# Bond-order-conservation energy of an atom in an n-fold site

## 1. Premises and conventions

An adsorbed atom A is bound to $n$ metal atoms of a surface, numbered $i=1,\dots,n$, at distances $r_i$. The derivation rests on four premises.

1. **Rigid surface.** The metal atoms keep their positions, and the energy of the bonds among them does not change on adsorption.
2. **Pairwise Morse bonds.** The energy of A is a sum of pair energies,
$$E=\sum_{i=1}^{n}V(r_i),\qquad V(r)=Q_0\left[e^{-2(r-r_0)/a}-2e^{-(r-r_0)/a}\right],$$
with the same depth $Q_0>0$, equilibrium distance $r_0$ and decay length $a>0$ for every pair.
3. **Bond order.** The bond order of a pair is defined as
$$x_i=e^{-(r_i-r_0)/a}.$$
It is positive at every finite distance and equals one at $r_i=r_0$.
4. **Conservation.** In every adsorbed configuration the bond orders of A add up to one,
$$\sum_{i=1}^{n}x_i=1 .$$

The zero of energy is A at infinite distance from the surface, where each $V$ vanishes. This reference state has no bonds, and premise 4 is not applied to it. The binding energy is $Q=-E$, so a positive $Q$ means that A is bound. The symbol $Q_n$ denotes $Q$ for $n$ equal bonds.

The sum in premise 4 runs over the metal atoms that are counted as neighbours. The choice of these atoms is part of the model, and Section 7 derives what one further neighbour changes.

## 2. The pair energy as a function of bond order

Since $e^{-2(r-r_0)/a}=x^2$, the Morse energy is a quadratic polynomial in the bond order:
$$V=Q_0(x^2-2x)=-Q_0+Q_0(1-x)^2 .$$

The square vanishes at $x=1$ and is positive elsewhere. A single pair therefore has its minimum at $r=r_0$, with energy $-Q_0$. For $n=1$ premise 4 requires $x_1=1$, which is this same minimum. Hence $Q_1=Q_0$: the parameter $Q_0$ is the binding energy of A in an on-top site with one counted neighbour.

## 3. The energy under conservation of bond order

Summing the pair energies and changing the sign gives
$$Q=Q_0\left(2\sum_{i=1}^{n}x_i-\sum_{i=1}^{n}x_i^2\right).$$

Premise 4 replaces the first sum by one:
$$Q=Q_0\left(2-\sum_{i=1}^{n}x_i^2\right).$$

The binding energy now depends on the way in which the bond order is divided. To separate the equal division from the departures from it, write
$$x_i=\frac1n+\delta_i .$$

Summing over $i$ and using premise 4 gives $1=1+\sum_i\delta_i$, hence $\sum_i\delta_i=0$. The sum of squares becomes
$$\sum_{i=1}^{n}x_i^2=\frac{n}{n^2}+\frac2n\sum_{i=1}^{n}\delta_i+\sum_{i=1}^{n}\delta_i^2=\frac1n+\sum_{i=1}^{n}\delta_i^2 .$$

Therefore
$$Q=Q_0\left(2-\frac1n-\sum_{i=1}^{n}\delta_i^2\right).$$

The last sum is never negative, and it vanishes if and only if every $\delta_i$ is zero. For a given set of $n$ neighbours, the equal division $x_i=1/n$ thus gives the largest binding energy that premise 4 permits:
$$\boxed{\,Q_n=Q_0\left(2-\frac1n\right)\,}$$

This value is attained if the surface has a point at which all $n$ distances have the length required by $x_i=1/n$. Section 5 states that condition for a fourfold hollow.

## 4. Dependence on coordination

The gain from one more equal bond is
$$Q_{n+1}-Q_n=Q_0\left(\frac1n-\frac1{n+1}\right)=\frac{Q_0}{n(n+1)}>0 .$$

The binding energy rises with $n$, in steps that become smaller. Because $1/n>0$, it stays below $2Q_0$ for every finite $n$, and it tends to $2Q_0$ as $n\to\infty$.

The energy per bond behaves in the opposite way. Dividing by $n$ gives
$$\frac{Q_n}{n}=Q_0\,\frac{2n-1}{n^2}=Q_0\left[1-\left(1-\frac1n\right)^2\right].$$

As $n$ grows, $1-1/n$ grows, so the energy per bond falls. Each bond becomes weaker, while the sum over the bonds becomes larger.

The bond length follows from $e^{-(r_n-r_0)/a}=1/n$. Taking the logarithm gives
$$r_n=r_0+a\ln n .$$

| Equal bonds $n$ | Bond order of each | $Q_n/Q_0$ | Energy per bond$/Q_0$ | $r_n-r_0$ |
|---|---|---|---|---|
| 1 | 1 | 1 | 1 | 0 |
| 2 | 1/2 | 3/2 | 3/4 | $a\ln 2$ |
| 3 | 1/3 | 5/3 | 5/9 | $a\ln 3$ |
| 4 | 1/4 | 7/4 | 7/16 | $2a\ln 2$ |

### The part played by the constraint

Let the total bond order be $X$ instead of one, still divided equally. With $x_i=X/n$ the pair energies give
$$Q(X)=Q_0\left(2X-\frac{X^2}{n}\right),\qquad \left.\frac{dQ}{dX}\right|_{X=1}=2Q_0\left(1-\frac1n\right).$$

For $n\ge2$ this derivative is positive. The pair energies alone would favour a larger total bond order, so $Q_n$ belongs to a minimum of $E$ under the constraint and not to a free minimum of the pair sum.

The plot below shows $Q(X)/Q_0$ for one to four equal bonds, with the conserved value $X=1$ marked. The curves cross this line at the heights $2-1/n$, which lie closer together as $n$ grows. Only the curve for $n=1$ has its maximum there, while the others are still rising.

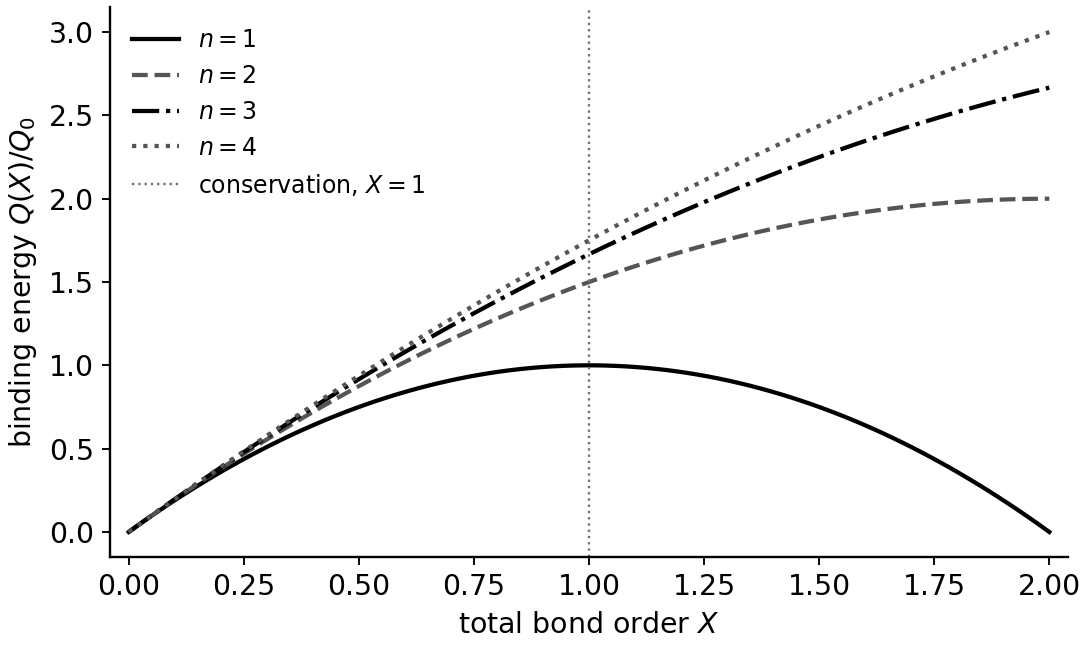

The same conclusion follows from the slope of one bond. With $dx/dr=-x/a$,
$$\frac{dV}{dr}=\frac{2Q_0}{a}\,x(1-x),\qquad \left.\frac{dV}{dr}\right|_{r_n}=\frac{2Q_0(n-1)}{a\,n^2}.$$

For $n\ge2$ the slope is positive, so every bond is stretched and pulls A towards its metal atom. If all $n$ distances could equal $r_0$ without the constraint, the pair sum would give $nQ_0$. Conservation replaces the factor $n$ by $2-1/n$.

## 5. Geometry of the fourfold hollow

Let the surface be the ideal (100) face of a body-centred cubic crystal with cube edge $d$. Four atoms of the top layer form a square of side $d$. With the origin at its centre, their in-plane positions are
$$\mathbf s_i=\left(\pm\frac d2,\pm\frac d2\right),\qquad |\mathbf s_i|^2=\frac{d^2}{2}.$$

An atom on the axis of the hollow, at height $h$ above the top layer, has the same distance to all four:
$$r=\sqrt{h^2+\frac{d^2}{2}} .$$

If these four are the counted neighbours, the required distance is $r_4=r_0+2a\ln2$. Solving for the height on the vacuum side gives
$$h_4=\sqrt{(r_0+2a\ln2)^2-\frac{d^2}{2}} .$$

The height is real and positive if $r_0+2a\ln2>d/\sqrt2$. Under this condition the four equal bonds can be formed, and the binding energy is
$$Q_4=\frac74\,Q_0 .$$

## 6. Stability against sideways displacement

Displace A parallel to the surface by a small vector $\boldsymbol\rho$, and let its height adjust so that the bond orders of the four neighbours still add up to one. The squared distances are $r_i^2=h^2+|\mathbf s_i-\boldsymbol\rho|^2$. At fixed height, the first-order changes are
$$\Delta r_i=-\frac{\mathbf s_i\cdot\boldsymbol\rho}{r_4},\qquad \Delta x_i=-\frac{x_i}{a}\Delta r_i=\frac{\mathbf s_i\cdot\boldsymbol\rho}{4a\,r_4}.$$

The last step used $x_i=1/4$. Since $\sum_i\mathbf s_i=0$, these changes add up to zero. The total bond order also depends on the height, with the slope $-h_4/(a r_4)$, which is not zero for $h_4>0$. The height therefore needs no first-order adjustment, and the $\Delta x_i$ above are the deviations $\delta_i$ to first order.

With $\boldsymbol\rho=(\xi,\eta)$, the sum over the four corners is
$$\sum_{i=1}^{4}(\mathbf s_i\cdot\boldsymbol\rho)^2=\frac{d^2}{4}\left[2(\xi+\eta)^2+2(\xi-\eta)^2\right]=d^2\rho^2 .$$

Inserting the deviations in the energy of Section 3 gives, to second order in $\rho$,
$$E=-Q_4+Q_0\sum_{i=1}^{4}\delta_i^2=-Q_4+\frac{Q_0d^2}{16a^2r_4^2}\,\rho^2 .$$

Comparison with $E=-Q_4+\tfrac12k\rho^2$ yields the lateral force constant
$$k=\frac{Q_0d^2}{8a^2r_4^2}>0 .$$

The centre of the hollow is thus a minimum for sideways motion under the constraint, with the same stiffness in every in-plane direction.

## 7. The metal atom beneath the hollow

In the ideal body-centred cubic crystal a second-layer atom lies on the axis of the hollow, at depth $d/2$ below the top layer. Suppose that it is counted as a fifth neighbour with the same Morse parameters. Let its bond order be $y$. Conservation leaves $(1-y)/4$ for each of the four top-layer atoms, so
$$Q(y)=Q_0\left[2-\frac{(1-y)^2}{4}-y^2\right].$$

Subtracting $Q_4=\tfrac74Q_0$ and collecting terms gives
$$Q(y)-Q_4=Q_0\left(\frac y2-\frac{5y^2}{4}\right)=\frac{Q_0}{4}\,y(2-5y).$$

The derivative vanishes at $y=1/5$, where all five bonds are equal. There the gain has its maximum $Q_0/20$, in agreement with $Q_5-Q_4=Q_0/(4\cdot5)$. For $0<y<2/5$ the fifth neighbour strengthens the binding, and for $y>2/5$ it weakens it.

The value of $y$ follows from the geometry. The fifth distance is $h+d/2$, so conservation on the axis reads
$$4\exp\left[-\frac{\sqrt{h^2+d^2/2}-r_0}{a}\right]+\exp\left[-\frac{h+d/2-r_0}{a}\right]=1 .$$

At $h=h_4$ the first term alone equals one, so the left side exceeds one. For $h>0$ both terms decrease with $h$, and they tend to zero as $h\to\infty$. There is therefore one solution $h_5$ above $h_4$: counting the fifth neighbour moves A outwards.

## 8. Numerical illustration: N in the fourfold hollow of W(100)

The model takes A as a nitrogen atom and the surface as an ideal W(100) face. Its four parameters are assumed: an on-top binding energy $Q_0$ of 4 eV, an on-top bond length $r_0$ of 1.8 Å, a decay length $a$ of 0.4 Å and a cube edge $d$ of 3.2 Å. The results below are those of the model.

**Four equal bonds.** Each bond has order 1/4 and length $r_4=r_0+2a\ln2$, which is 2.355 Å. This exceeds the half-diagonal $d/\sqrt2$ of the square, 2.263 Å, so the site satisfies the condition of Section 5. The nitrogen atom lies at a height $h_4$ of 0.651 Å above the top layer. Its binding energy is
$$Q_4=\frac74\,Q_0,$$
or 7 eV. This is 3 eV more than in the on-top site and remains below the limit $2Q_0$ of 8 eV. Each bond contributes 1.75 eV. The lateral force constant is 5.77 eV/Å².

**With the second-layer atom counted.** The conservation equation of Section 7 gives a height $h_5$ of 0.893 Å and a bond order $y$ of 0.177 for the fifth neighbour. Since $y<2/5$, the binding becomes stronger, by 0.197 eV. The upper bound $Q_0/20$ on this gain is 0.200 eV. The binding energy is then 7.197 eV, compared with 7.000 eV for the four top-layer neighbours alone.